# Which droplets dry before they reach the substrate?

A water mist carrying a dissolved zinc salt is blown at a heated substrate to grow zinc oxide. Just above the substrate lies a hot gas layer of thickness $\delta$. Droplets with initial diameter below a threshold $d_c$ lose all their water in this layer; larger ones arrive wet.

**Question.** How does $d_c$ respond, in sign and size, to each of these changes?

1. The droplet speed is doubled.
2. The hot layer is heated from 500 K to 600 K at unchanged speed.
3. The dry carrier gas is moistened to a vapour mass fraction of 0.1.
4. The pressure is halved at unchanged mass flow and layer temperature.

## The model

Premises:

- The droplet is a sphere of diameter $d$ that crosses the layer at the constant speed $u$ of the gas. There is no slip.
- The salt does not alter the properties of the liquid. "Dry" means that the water is gone.
- The gas around the droplet is quasi-steady, and the layer has uniform temperature $T_\infty$ and vapour mass fraction $Y_\infty$.
- The droplet enters at its steady temperature $T_s$. All heat reaching it arrives by conduction and is spent on evaporation.
- The gas density times the vapour diffusivity, $\rho_g D$, equals $k/c_p$ (Lewis number one), where $k$ is the thermal conductivity and $c_p$ the specific heat of the vapour. All these are constant around the droplet.

Let $\dot m$ be the evaporation rate and $r$ the distance from the droplet's centre. Vapour leaves by flow and diffusion, while the carrier gas has no net flux:

$$\dot m\,(1-Y)=-4\pi r^2\rho_g D\,\frac{dY}{dr}.$$

Integrating from the surface, where $Y=Y_s$, to far away gives

$$\dot m=2\pi d\,\rho_g D\,\ln(1+B),\qquad B=\frac{Y_s-Y_\infty}{1-Y_s}.$$

With latent heat $L$ per mass, the heat balance is $\dot m\,[c_p(T-T_s)+L]=4\pi r^2k\,dT/dr$. Its integral has the same form, so with $k/c_p=\rho_g D$

$$B=\frac{c_p(T_\infty-T_s)}{L}.$$

The two expressions for $B$ together fix $T_s$. The droplet mass is $\pi\rho_l d^3/6$, with $\rho_l$ the liquid density. Setting its rate of change equal to $-\dot m$ gives

$$d^2=d_0^2-Kt,\qquad K=\frac{8\rho_g D\ln(1+B)}{\rho_l}.$$

The crossing takes $t=\delta/u$, hence

$$\boxed{d_c=\sqrt{K\delta/u}}$$

For the surface composition, let $x$ be the vapour mole fraction at the surface, $m_w$ and $m_g$ the molecular masses of water and carrier gas, and $p$ the pressure. For an ideal vapour with constant $L$,

$$x=\frac{p_b}{p}\exp\!\left[-\frac{Lm_w}{k_B}\left(\frac1{T_s}-\frac1{T_b}\right)\right],\qquad Y_s=\frac{x m_w}{x m_w+(1-x)m_g},$$

where $T_b$ is the boiling temperature at the reference pressure $p_b$.

## Reasoning first

Plot both expressions for $B$ against $T_s$. The heat expression falls. The vapour expression rises, because $Y_s$ rises with $T_s$, and it diverges at the boiling point. They cross once, below boiling. Each change moves one of the curves or the crossing time.

**Speed.** $K$ does not contain $u$. Doubling $u$ halves the time, so $d_c$ falls by the factor $1/\sqrt2$.

**Layer temperature.** The heat curve moves up, so $T_s$ and $B$ both rise. Since $T_s$ rises, the gap $T_\infty-T_s$ grows by less than the increase in $T_\infty$. This bounds the new $B$ from above. The product $\rho_g D$ also grows, so $d_c$ rises.

**Moisture.** The vapour curve moves down, so $T_s$ rises and $B$ falls. Thus $d_c$ falls. But $T_s$ stays below $T_b$ at $p=p_b$, so $B$ stays above $c_p(T_\infty-T_b)/L$, whatever the moisture content.

**Pressure.** Two effects compete. At fixed mass flow and temperature, the ideal gas moves twice as fast. At given $T_s$, the mole fraction $x$ doubles, which moves the vapour curve up, lowers $T_s$ and raises $B$. For $D\propto1/p$ the product $\rho_g D$ is unchanged.

How far can $T_s$ fall? At the temperature $T_h$ where the saturation pressure is half its old value, $x$ and the vapour expression return to their old values, while the heat expression is larger than before. The crossing therefore lies above $T_h$, with

$$\frac1{T_h}=\frac1{T_s}+\frac{k_B\ln2}{Lm_w},$$

where $T_s$ is the old surface temperature. This limits the gain in $K$.

## Numbers for a model mist

The starting conditions are $T_\infty=$ 500 K, $p=$ 1 atm, $\delta=$ 2 mm, $u=$ 0.5 m/s and $Y_\infty=0$. The molecular masses are 18 amu for water and 28 amu for the nitrogen carrier. The remaining parameters are assumed, so the results belong to the model:

| Assumed parameter | Value |
|---|---|
| $\rho_l$ | 1000 kg/m³ |
| $\rho_g$ at the start | 0.7 kg/m³ |
| $D$ at the start | 0.5 cm²/s |
| $c_p$ | 2000 J/(kg K) |
| $L$ | 2.3 × 10⁶ J/kg |
| $T_b$ at $p_b=$ 1 atm | 373 K |
| exponent $n$ in $\rho_g D\propto T_\infty^n$ | 0.7 |

The bounds from the reasoning now become ranges for the ratio of new to old threshold:

- **Speed:** 0.707.
- **Layer temperature:** between 1.07, from $\rho_g D$ alone, and 1.32.
- **Moisture:** between 0.875 and 1.
- **Pressure:** between 0.707, from the speed alone, and 0.735. The speed wins, and $d_c$ falls.

Solving the two expressions for $B$ in each case gives:

| Case | $T_s$ (K) | $B$ | $K$ (mm²/s) | $d_c$ (µm) | New/old $d_c$ |
|---|---|---|---|---|---|
| Start | 331 | 0.147 | 0.0383 | 12.4 | 1 |
| Speed doubled | 331 | 0.147 | 0.0383 | 8.76 | 0.707 |
| Layer at 600 K | 339 | 0.227 | 0.0651 | 16.1 | 1.30 |
| Moist carrier | 341 | 0.138 | 0.0362 | 12.0 | 0.971 |
| Pressure halved | 318 | 0.158 | 0.0412 | 9.07 | 0.733 |

Every calculated ratio agrees with its prediction.

## Two consequences

**Do not freeze the surface temperature.** Suppose $Y_s$ is kept at its dry-carrier value when moisture is added. Then $1+B$ is simply multiplied by $1-Y_\infty$, and the threshold ratio comes out as 0.480 instead of 0.971. That estimate lies below the bound of 0.875 and breaks the heat balance. The droplet warms from 331 K to 341 K, which raises $Y_s$ and restores most of the evaporation rate.

The vapour mass fraction $Y_\infty$ of the carrier gas is varied in the plot of the threshold ratio, with $T_\infty=$ 500 K, $p=$ 1 atm, $\delta=$ 2 mm and $u=$ 0.5 m/s held fixed. With the surface temperature frozen, the threshold drops to zero at $Y_\infty=$ 0.128, the dry-carrier value of $Y_s$, and is drawn as zero beyond. With $T_s$ from the heat balance, it declines gently and stays above the bound.

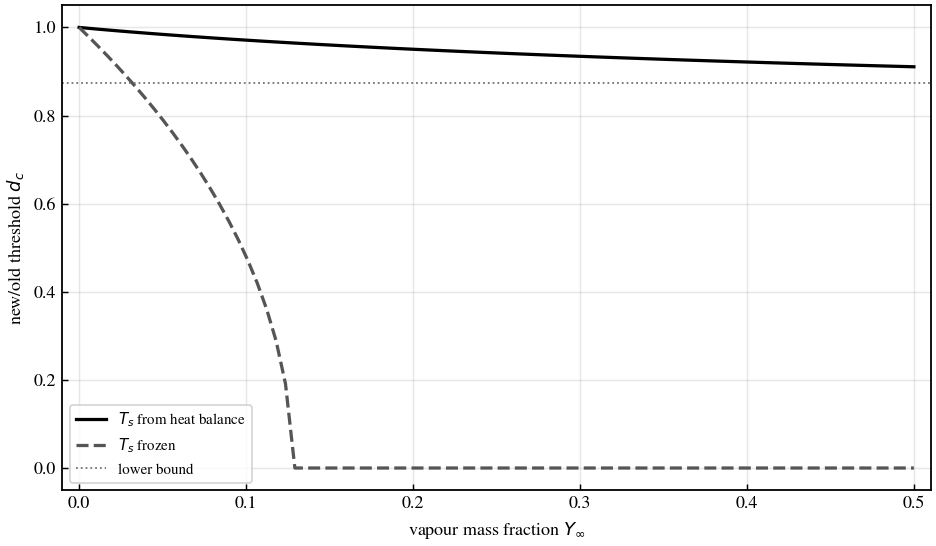

**A shifted threshold changes what lands.** A droplet larger than $d_c$ arrives with diameter $\sqrt{d_0^2-d_c^2}$, where $d_c$ belongs to the new conditions. Take a droplet that just dried at the original speed, $d_0=$ 12.4 µm. At doubled speed it lands with diameter $d_0/\sqrt2=$ 8.76 µm and still holds the fraction $2^{-3/2}=$ 0.354 of its initial volume. Doubling $\delta$ along with $u$ restores the crossing time, and the droplet again just dries.